**How a long channel crack in a film draws on the energy of an edge crack**

A film under tension can release energy through a crack that cuts its full thickness and runs sideways along it. This is a channel crack. Its front is three-dimensional, yet its energy release rate follows from a two-dimensional problem. Cover the lines after each "Predict" and write your own answer first.

**Premises and conventions**

The coordinate y measures depth from the free surface, x runs across the crack and z runs along the channel. The film occupies 0 < y < h and is bonded to a substrate that fills y > h. The following is assumed.

1. Film and substrate are linear elastic, strains are small, and the motion is slow enough for kinetic energy to be left out of the balance.
2. Before cracking, the film carries a uniform tensile stress σ along x, with no shear on the future crack plane x = 0. A stress along z may also be present.
3. The elastic constants are symmetric under reflection in x and in z, and do not vary along x or z.
4. The crack stays in the plane x = 0. Its faces are free of traction and do not touch.
5. Remote boundaries are held fixed or carry constant loads.
6. The channel is long enough for its front region to move along unchanged, and for the fields far behind the front to have lost their dependence on z.

The opening δ is the full gap between the two faces. An energy release rate G is the energy released per unit area of crack plane, counted once and not once per face. "Energy" means potential energy: strain energy plus the potential of the constant loads.

Two cracks appear below. The edge crack is a plane-strain crack of depth a ≤ h, identical at every z, with opening δ(y; a). The channel crack has depth h and a front that advances along z.

**Step 1. The energy released by opening a crack**

Take the edge crack of depth a. Cut the film along 0 < y < a, but apply to the faces the tension σ that acted there before. Nothing moves. Now reduce this tension slowly to (1 − λ)σ, with λ going from 0 to 1.

*Predict: what is the opening at an intermediate λ, and how much work does the body deliver?*

The change of load on the faces is λσ. By linearity the opening is λδ(y; a). When λ grows by dλ, the faces separate by δ dλ against the remaining tension (1 − λ)σ. Per unit length along z, the body therefore delivers

Φ(a) = ∫₀ᵃ dy ∫₀¹ (1 − λ) σ δ(y; a) dλ.

The integral over λ equals 1/2, so

Φ(a) = (σ/2) ∫₀ᵃ δ(y; a) dy.  (1)

The factor 1/2 comes from the falling face tension. The stress along z does not enter, because it exerts no traction on the faces. The same argument holds for a crack of any planar shape, with the integral taken over its area.

**Step 2. From the edge crack's rate to its total energy**

Deepening the edge crack by da creates an area da per unit length along z. By definition,

G_edge(a) = dΦ/da.  (2)

*Predict: what does the integral of G_edge from 0 to h give?*

A very shallow crack has its own depth as its one relevant length, so its opening is proportional to a. By (1), Φ is then proportional to a² and Φ(0) = 0. Taking Φ to be continuous up to a = h, we integrate (2):

∫₀ʰ G_edge(a) da = Φ(h) = (σ/2) ∫₀ʰ δ(y; h) dy.  (3)

Continuity of Φ is what this step needs. If the elastic constants jump at the interface and G_edge has no finite nonzero limit there, the left side is read as the limit of the integral as its upper end approaches h.

**A trap to check by hand**

*Predict: since the two integrals in (3) agree, does G_edge(y) equal σδ(y; h)/2 at each depth?*

Test this on a solvable case. Let film and substrate be one isotropic solid with plane-strain modulus E′ = E/(1 − ν²), where E is Young's modulus and ν is Poisson's ratio. Replace the free surface by frictionless rollers that keep it flat. Reflection in y = 0 turns the edge crack into a central crack of half-length a in an infinite plate, with the known opening

δ(y; a) = (4σ/E′) √(a² − y²).

Equation (1) gives Φ = πσ²a²/(2E′), hence G_edge = πσ²a/E′. This rises with depth. By contrast, σδ(y; h)/2 = (2σ²/E′) √(h² − y²) falls with depth. The curves differ, but both have the integral πσ²h²/(2E′) from 0 to h.

How do the two quantities spread the same total over the depth? For this crack with rollers, both are plotted against y/h in units of σ²h/E′, so no values of σ, h or E′ need to be chosen. G_edge(y) climbs from zero and passes the common mean at half depth, while σδ(y; h)/2 starts above that mean and drops to zero at the crack tip.

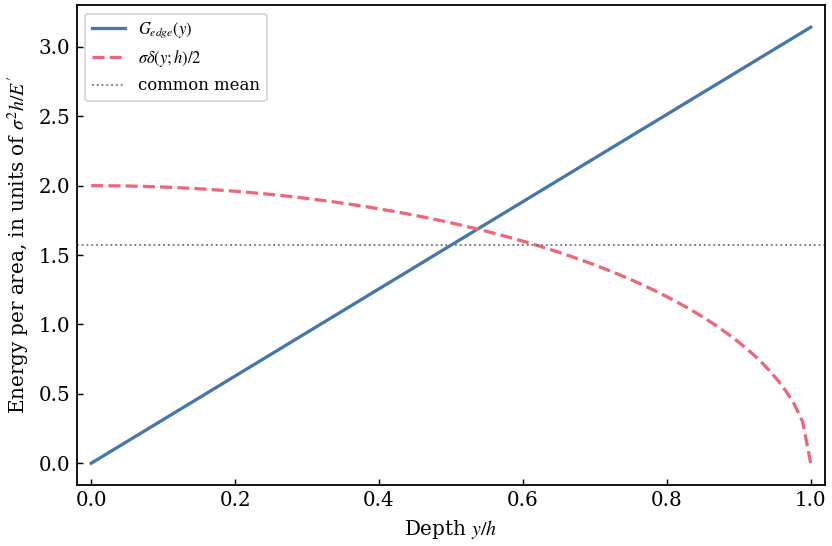

So (3) equates totals. One side follows a crack as it deepens; the other uses the final opening of a crack of depth h.

**Step 3. Advance the channel front**

Let the channel have length L, and let s be the distance back from the foremost point of its front. By premise 6, the opening near the front is a function D(y, s) that travels with it. The front may be curved: D is zero wherever the film is still intact.

*Predict: when the front advances by dL, which part of D determines the energy released?*

Apply the result of Step 1 to the whole channel area. At a fixed position z we have s = L − z, so an advance dL changes the opening by (∂D/∂s) dL. The rate of release is

dΦ_channel/dL = (σ/2) ∫₀ʰ dy ∫₀^∞ (∂D/∂s) ds
= (σ/2) ∫₀ʰ [D(y, ∞) − D(y, 0)] dy.

The foremost point has no open crack ahead of it, so D(y, 0) = 0. What remains is the opening far behind the front:

dΦ_channel/dL = (σ/2) ∫₀ʰ D(y, ∞) dy.  (4)

The detailed shape of the front region has cancelled. Advancing the channel has the same energy effect as adding a length dL of fully developed crack.

**Step 4. Identify the opening far behind**

*Predict: which two-dimensional problem determines D(y, ∞)?*

Far behind the front, the changes caused by cracking do not depend on z. Reflection symmetry in z excludes a displacement along z. These changes are therefore a plane-strain field, produced by removing the tension σ from a crack of depth h. That is the edge-crack problem at a = h, so

D(y, ∞) = δ(y; h).  (5)

An advance dL creates the crack area h dL, whatever the fixed shape of the front. Define G_ss as the energy released per unit of this area. It is the average over depth of the local release rate along the front. Dividing (4) by h and using (5) and (3) gives

**G_ss = (1/h) ∫₀ʰ G_edge(a) da = (σ/2) δ̄,**  (6)

where δ̄ = (1/h) ∫₀ʰ δ(y; h) dy is the depth-averaged opening far behind the front. The length L has disappeared. Under premise 6, further lengthening leaves G_ss unchanged.

**Step 5. Find the coefficient for equal elastic constants**

Restore the free surface, and again give film and substrate the same isotropic constants. The substrate is a half-space, so the crack depth a is the only length in the edge-crack problem. Linearity and dimensions then require

Φ(a) = Zσ²a²/E′,  G_edge(a) = 2Zσ²a/E′.

*Predict: how does G_ss compare with G_edge(h)?*

Averaging a linear function that starts at zero gives half its end value:

G_ss = Zσ²h/E′ = G_edge(h)/2.  (7)

To find Z, build the opening from edge dislocations. Measure depth in units of a. A dislocation at depth t that opens a gap b from the surface down to t produces at depth y on the crack plane the stress −E′b k(y, t)/(4πa). For a traction-free surface the known kernel is

k(y, t) = 1/(t − y) − 1/(t + y) + 6y/(t + y)² − 4y²/(t + y)³.

Its integral over depth from 0 to y is

ln|(y + t)/(y − t)| − 2yt/(y + t)²,

taken as a principal value across y = t. This tends to zero as y → ∞, so the dislocation exerts no net horizontal force across the plane, as equilibrium of the half-space requires.

Use n dislocations with gaps b_j = (4πσa/E′) B_j. The stress they produce must cancel σ on the faces:

Σ_j B_j k(y_i, t_j) = 1, for i = 1 to n.  (8)

Choose the depths

t_j = cos⁴[(2j − 1)π/(4n + 2)],  y_i = cos⁴[iπ/(2n + 1)].

The points y_i interleave with the t_j, so that contributions of opposite sign from the two sides represent the principal value. Each dislocation contributes an opening area b_j a t_j. With (1) this gives

Φ = (2πσ²a²/E′) Σ_j B_j t_j, hence Z = 2π Σ_j B_j t_j.  (9)

For n = 40, equations (8) and (9) give Z = 1.98. Using n = 20 changes Z by less than one part in a thousand.

**Step 6. Check the energy through the crack tip**

The same solution offers a second route that does not use the opening area. Write the stress intensity factor as K = fσ√(πa). Irwin's relation G_edge = K²/E′ then gives

G_edge = πf²σ²a/E′.

*Predict: what must Z be if both routes agree?*

Comparison with G_edge = 2Zσ²a/E′ requires Z = πf²/2.

Obtain f from the tip. At a small distance r above the tip, δ = 8(K/E′) √(r/2π). With depth written as cos⁴θ, the distance is r = a(1 − cos⁴θ), which tends to 2aθ². The opening therefore tends to 8fσaθ/E′. Neighbouring dislocations are separated by Δθ = π/(2n + 1), so in the units of (8) the gap per dislocation tends to 2f/(2n + 1) at the tip.

The first two dislocations sit at Δθ/2 and 3Δθ/2. The gap per dislocation is an even function of θ, so extrapolation to θ = 0 uses (9B₁ − B₂)/8. This yields

f = [(2n + 1)/2] (9B₁ − B₂)/8.

The value is f = 1.12, and πf²/2 = 1.98. It agrees with Z from the opening area to within one part in a thousand. The tip and the mean opening thus confirm the second equality in (6) for equal elastic constants.

**Step 7. What a stiffer substrate does**

Sapphire and GaN have different elastic constants. A bound avoids solving the two-material crack problem.

By the theorem of minimum potential energy, Φ(h) is the largest value of

σ ∫₀ʰ δ_v dy − W(v)

over all admissible displacement fields v. Here δ_v is the opening in the trial field and W(v) is its strain energy per unit length. For the true field, W equals half the load term, so the maximum is (σ/2)∫₀ʰ δ dy, in agreement with (1).

*Predict: does stiffening the substrate raise or lower this maximum?*

If the substrate stores at least as much energy in every plane strain, W(v) does not decrease for any v. The maximum cannot rise. Equation (7), evaluated with the film's constants throughout, is then an upper bound:

G_ss ≤ Zσ²h/E′.

**Numerical illustration: GaN epilayer on sapphire**

Let both c axes point along y. Take a given film thickness of 2000 nm and a given tension of 0.5 GPa.

Model the film as an isotropic solid. Its longitudinal modulus is set to the compiled GaN value C₁₁ = 390 GPa and its shear modulus to C₄₄ = 105 GPa (both Oses 2018). With M = C₁₁ and μ = C₄₄, isotropic elasticity gives

E′ = 4μ(M − μ)/M = 307 GPa.

The model's remaining plane-strain constant is M − 2μ = 180 GPa.

For sapphire, the compiled values are C₁₁ = 497.4 GPa (Zhong-Li Liu 2023), and C₃₃ = 500.9 GPa, C₁₃ = 116 GPa and C₄₄ = 146.8 GPa (Oses 2018). The model uses the assumed value C₁₄ = 0 GPa.

*Predict: which inequalities must hold before this upper bound may be used?*

The substrate-minus-film energy must be non-negative for every combination of the two normal strains and the shear strain. Sufficient conditions are

C₁₁ > M,  C₄₄ > μ,  (C₁₁ − M)(C₃₃ − M) > (C₁₃ − M + 2μ)²,

with sapphire constants written as Cᵢⱼ. The first and third make the normal-strain part positive; the second does so for the shear part. All three hold for the values above, so the bound applies:

G_ss ≤ Zσ²h/E′ = 3.22 J/m².

By (6), the corresponding bound on the mean opening is

δ̄ = 2G_ss/σ ≤ 12.9 nm.

Finally, assume a fracture energy Γ = 4 J/m² for the film. Steady advance needs G_ss ≥ Γ, because the released energy must pay for the new crack area. The bound lies below Γ, so a steady channel cannot advance in this model.

*Predict: up to what thickness does this conclusion hold at the same tension?*

Setting the bound equal to Γ gives

h_safe = ΓE′/(Zσ²) = 2490 nm.

Below this thickness, the model film cannot supply the energy for steady channelling, however long the channel already is.